# Reading an accelerator's strength from trench-filling times

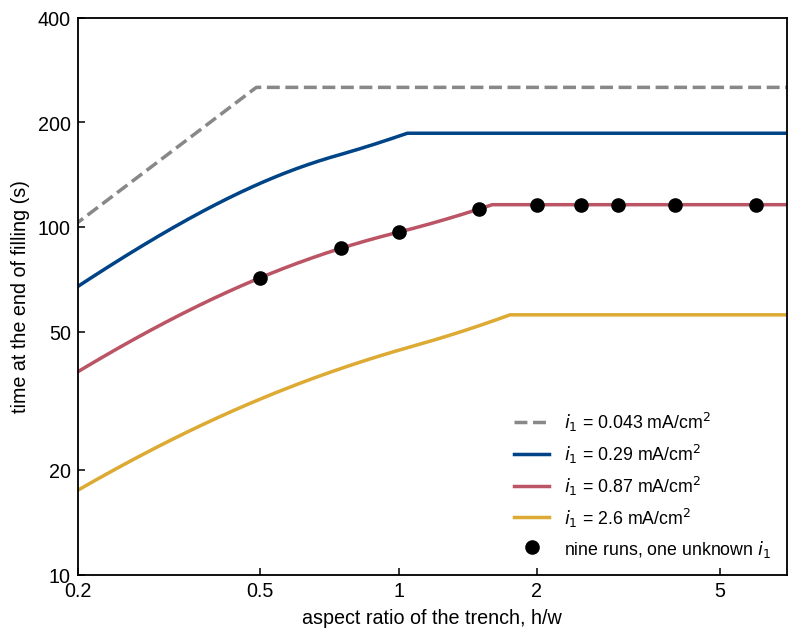

The black points are model runs of copper plating in trenches 220 nm wide. The unknown $i_1$ is the exchange current density on copper fully covered by accelerator; bare copper has $i_0=0.043$ mA/cm².

1. **The points on the right lie level.** Here the side walls meet before the floor reaches the mouth, so extra depth no longer changes the end time. The model ignores copper depletion inside the trench, which could otherwise make depth matter.

2. **On the left, doubling the depth doesn't double the time.** From aspect ratio 0.5 to 1, the points rise only from about 71 to 97 s. A floor moving at constant speed would take twice as long, as the dashed line does from 0.2 to 0.4. The floor must be speeding up: it gathers accelerator from the walls it covers and concentrates it as it narrows. This only helps if $i_1>i_0$.

3. **The bend compares two speeds.** At the bend, the floor has climbed $h$ while each wall has advanced $0.49w$. Find the bend in the curve through the points and divide its aspect ratio by 0.49: the floor's average speed was a little over three times the wall's.

4. **The plateau height gives $i_1$.** Each wall covers 107.8 nm in about 115 s, or 0.937 nm/s. By Faraday's law that is 2.54 mA/cm², or 2.62 after correcting for transport through the solution. Dividing by the overpotential factor, 27.4, leaves 0.0956 mA/cm². The walls keep their initial accelerator coverage, 0.063, and the rest of their surface stays bare, so

$$i_1\approx\frac{0.0956-(1-0.063)\times0.043}{0.063}\approx0.9\ \text{mA/cm}^2.$$

   The legend entry for the curve through the points checks this.

5. **For a stronger accelerator, trust the height over the bend.** From the salmon curve to the yellow one, $i_1$ triples. The plateau falls by about half, yet the bend hardly moves. The accelerator now dominates the current on the walls too, so both surfaces gain, while transport holds back the faster floor. Their speed ratio barely changes, but the clock still does.

Timing: the calculation behind this took 0.21 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
